## Terrace width and step velocity on a vicinal surface in pure step flow

For steps of height $h_s$ on a surface with miscut angle $\alpha$, growing at the rate $G$ normal to the terraces, the terrace width $L$ and the lateral step velocity $v$ are

$$
L=\frac{h_s}{\tan\alpha},\qquad v=\frac{G}{\tan\alpha}.
$$

At fixed $G$ and $\alpha$ the velocity does not depend on the step height. Both relations are derived below from the shape of a moving staircase. The velocity is then derived a second time from the balance of adatoms, and the result is extended to unequal terraces.

### Premises and conventions

1. The terraces are flat and parallel to one low-index plane. The $z$ axis is the terrace normal, pointing out of the crystal.
2. The steps are straight, parallel to $y$, and all of height $h_s$. They descend towards $+x$.
3. The miscut $\alpha$, with $0<\alpha<\pi/2$, is the angle between the terrace normal and the normal of the mean surface.
4. Growth is pure step flow: material joins the crystal at existing steps, and no islands nucleate on the terraces. The number of steps is conserved.
5. $G$ is the rate at which the mean surface height rises along $z$ at a fixed lateral position. The velocity $v$ is measured along $x$, in the terrace plane, and is positive when a step advances over the terrace below it.
6. Until unequal terraces are treated, all terraces have the same width $L$, measured along $x$, and all steps have the same constant velocity $v$.

### The moving staircase

Place one step at $x=0$ at time $t=0$. The steps are then at $x=mL+vt$ with integer $m$, and the surface height is

$$
z(x,t)=-h_s\left\lfloor\frac{x-vt}{L}\right\rfloor ,
\tag{1}
$$

where $\lfloor u\rfloor$ is the largest integer not exceeding $u$. Moving by $L$ towards $+x$ lowers the height by $h_s$, as premise 2 requires.

The mean height is the average of $z$ over one full period, from $X$ to $X+L$. With $u=(x-vt)/L$ and $U=(X-vt)/L$,

$$
\bar z(X,t)=\frac1L\int_X^{X+L}z(x,t)\,dx=-h_s\int_U^{U+1}\lfloor u\rfloor\,du .
$$

Write $U=m+f$ with integer $m$ and $0\le f<1$. The integrand equals $m$ over a length $1-f$ and $m+1$ over the remaining length $f$, so that

$$
\int_U^{U+1}\lfloor u\rfloor\,du=m(1-f)+(m+1)f=m+f=U .
$$

The mean height is therefore

$$
\bar z(X,t)=-\frac{h_s}{L}\,X+\frac{h_s v}{L}\,t .
\tag{2}
$$

The average over one period removes the staircase structure completely. What remains is a plane that rises at a constant rate.

### Terrace width

At fixed time, equation (2) describes a plane of slope $-h_s/L$. A vector normal to it is $(h_s/L,\,0,\,1)$. The angle between this vector and the $z$ axis has the tangent $h_s/L$, and by premise 3 this angle is $\alpha$. Hence

$$
\tan\alpha=\frac{h_s}{L}
\quad\Longrightarrow\quad
L=\frac{h_s}{\tan\alpha}.
\tag{3}
$$

The tangent appears because $L$ is measured in the terrace plane. The distance between neighbouring step edges along the inclined mean surface is the hypotenuse of the triangle with legs $L$ and $h_s$, which equals $h_s/\sin\alpha$.

### Step velocity

At fixed $X$, the time derivative of equation (2) is the growth rate of premise 5:

$$
G=\frac{\partial\bar z}{\partial t}=\frac{h_s v}{L}.
\tag{4}
$$

Solving for $v$ and inserting equation (3) gives

$$
v=\frac{G L}{h_s}=\frac{G}{\tan\alpha}.
\tag{5}
$$

The time between the passages of two successive steps over a fixed point is

$$
\tau=\frac{L}{v}=\frac{h_s}{G}.
\tag{6}
$$

The step height cancels in equation (5) because $L$ is proportional to $h_s$ at fixed miscut. Doubling the step height doubles the terrace width and the time between passages, and leaves their ratio $v$ unchanged. If $L$ is held fixed instead of $\alpha$, the first form of equation (5) shows that $v$ varies as $1/h_s$.

### The same velocity from the adatom balance

Let $J$ be the number of formula units deposited per unit terrace area and time, and $\Omega$ the crystal volume per formula unit. For a III–V compound, the group-III adatoms are counted, and each is assumed to find the group-V partner it needs at the step. Desorption is excluded. In the steady state the number of adatoms on a terrace is constant, so all deposited units enter the crystal and

$$
G=\Omega J .
\tag{7}
$$

Let $n$ be the number of adatoms per unit area and $D$ their diffusion coefficient. On a terrace, $\partial n/\partial t=D\,\partial^2 n/\partial x^2+J$. Let $\xi$ be the distance from the step at the left end of the terrace, in the frame that moves with the steps. A steady profile $n(\xi)$ then obeys

$$
D\,n''+v\,n'+J=0 .
\tag{8}
$$

The adatom current relative to the moving steps, counted positive towards $+\xi$, is $j=-Dn'-vn$. Equation (8) states that $j'=J$, and integration over the terrace gives

$$
j(L)-j(0)=JL .
\tag{9}
$$

Now consider a narrow strip that moves with one step. Per unit step length and time it receives $j(L)$ from the upper terrace and $-j(0)$ from the lower terrace. The step in turn completes new crystal of volume $h_s v$, which contains $h_s v/\Omega$ formula units. Equating gain and supply,

$$
\frac{h_s v}{\Omega}=JL
\quad\Longrightarrow\quad
v=\frac{\Omega J L}{h_s}=\frac{GL}{h_s},
\tag{10}
$$

which is equation (5) again. Neither $D$ nor a boundary condition at the steps was used, so the attachment kinetics do not enter the velocity. 

Steps that are perfect sinks, $n(0)=n(L)=0$, give an explicit example. The solution of equation (8) is

$$
n(\xi)=\frac{J}{v}\left[L\,\frac{1-e^{-v\xi/D}}{1-e^{-vL/D}}-\xi\right].
\tag{11}
$$

The exponential and the constant solve the homogeneous equation, the term $-J\xi/v$ balances the source, and the bracket vanishes at both ends. Let $p$ be the fraction of the supply that a step receives from its lower terrace. With $P=vL/D$,

$$
p=\frac{D\,n'(0)}{JL}=\frac{1}{1-e^{-P}}-\frac1P=\frac12+\frac12\coth\frac P2-\frac1P .
\tag{12}
$$

Since $\tanh q<q$ for $q>0$, it follows that $\coth(P/2)>2/P$ and hence $p>1/2$. The motion of the step favours capture from the terrace over which it advances.

### Unequal terraces

Premise 6 is now relaxed. Consider $N$ steps in a periodically repeated train. Step $i$ has the lower terrace of width $w_i$ on its right and the upper terrace of width $w_{i-1}$ on its left. As a separate model premise, each terrace passes on all the material it receives, without storage: a fixed fraction $p$ to the step on its left and $1-p$ to the step on its right. The balance in equation (10) becomes

$$
v_i=\frac{G}{h_s}\left[p\,w_i+(1-p)\,w_{i-1}\right].
\tag{13}
$$

In the sum over all steps each width occurs once with weight $p$ and once with weight $1-p$. With the mean width $\bar L=\frac1N\sum_i w_i=h_s/\tan\alpha$,

$$
\frac1N\sum_{i=1}^{N}v_i=\frac{G\bar L}{h_s}=\frac{G}{\tan\alpha}.
\tag{14}
$$

Equation (5) thus gives the mean step velocity for any set of terrace widths in this model.

The widths change at the rate $dw_i/dt=v_{i+1}-v_i$. Insert a modulation $w_i=\bar L+\varepsilon\,e^{\mathrm i k i+\sigma t}$, where $\mathrm i$ in upright type is the imaginary unit and the physical width is the real part. This gives

$$
\sigma=\frac{G}{h_s}\left[p\,e^{\mathrm i k}+(1-2p)-(1-p)\,e^{-\mathrm i k}\right],
$$

$$
\operatorname{Re}\sigma=-\frac{G}{h_s}\,(2p-1)(1-\cos k).
\tag{15}
$$

These equations hold as long as all widths remain positive. Under this condition, every modulation with $\cos k\neq1$ decays for $p>1/2$, and the train approaches equal widths. For $p<1/2$ the modulations grow. The mean velocity in equation (14) is the same in both cases.

### Growth rate along the mean surface normal

If the growth rate $G_n$ is defined along the normal of the mean surface, it must be converted before it is used in equation (5). In a time $\Delta t$ the mean plane shifts by $G\,\Delta t$ along $z$. Its normal makes the angle $\alpha$ with $z$, so the perpendicular distance between the old and the new plane is $G\,\Delta t\cos\alpha$. Therefore

$$
G_n=G\cos\alpha,\qquad v=\frac{G_n}{\sin\alpha}.
\tag{16}
$$

### Numerical illustration: a model of GaAs(001)

The model surface has the zinc-blende structure of GaAs, a miscut of 2° from (001), and an assumed cubic lattice parameter $a_c$ of 0.56 nm. The growth rate normal to the terraces is set to 0.5 nm/s.

Along [001], group-III and group-V planes alternate at a spacing of $a_c/4$. A bilayer, one plane of each kind, therefore has the height $h_s=a_c/2$, which is 0.280 nm. The cubic cell holds four formula units, so $\Omega=a_c^3/4$. Equation (7) then gives a deposition rate $J$ of 11.4 formula units per nm² and second.

Equations (3), (6) and (10) give the first row of the table. The second row repeats the calculation for steps two bilayers high, at the same miscut and growth rate.

| Step height (nm) | Terrace width $L$ (nm) | Time between passages $\tau$ (s) | Step velocity $v$ (nm/s) |
|---|---|---|---|
| 0.280 | 8.02 | 0.560 | 14.3 |
| 0.560 | 16.0 | 1.12 | 14.3 |

The terrace width and the time between passages double, while the velocity stays the same. In both rows the steps move laterally 28.6 times as fast as the surface rises, which is the factor $1/\tan\alpha$. The widths and times rest on the assumed lattice parameter; the velocity follows from the given growth rate and miscut.

Both staircases advance by the same 4.01 nm, although the steps of one are twice as high and its terraces twice as wide. The curves show the surface height of equation (1) for steps one and two bilayers high, at $t=0$ and 0.280 s later, with the miscut fixed at 2° and the growth rate at 0.5 nm/s. The pair for double steps is raised by 1.40 nm to separate it from the other.

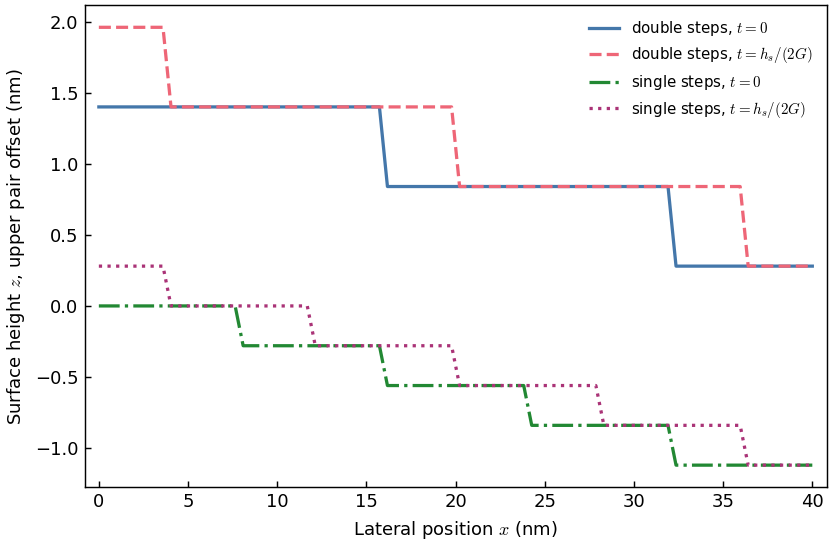

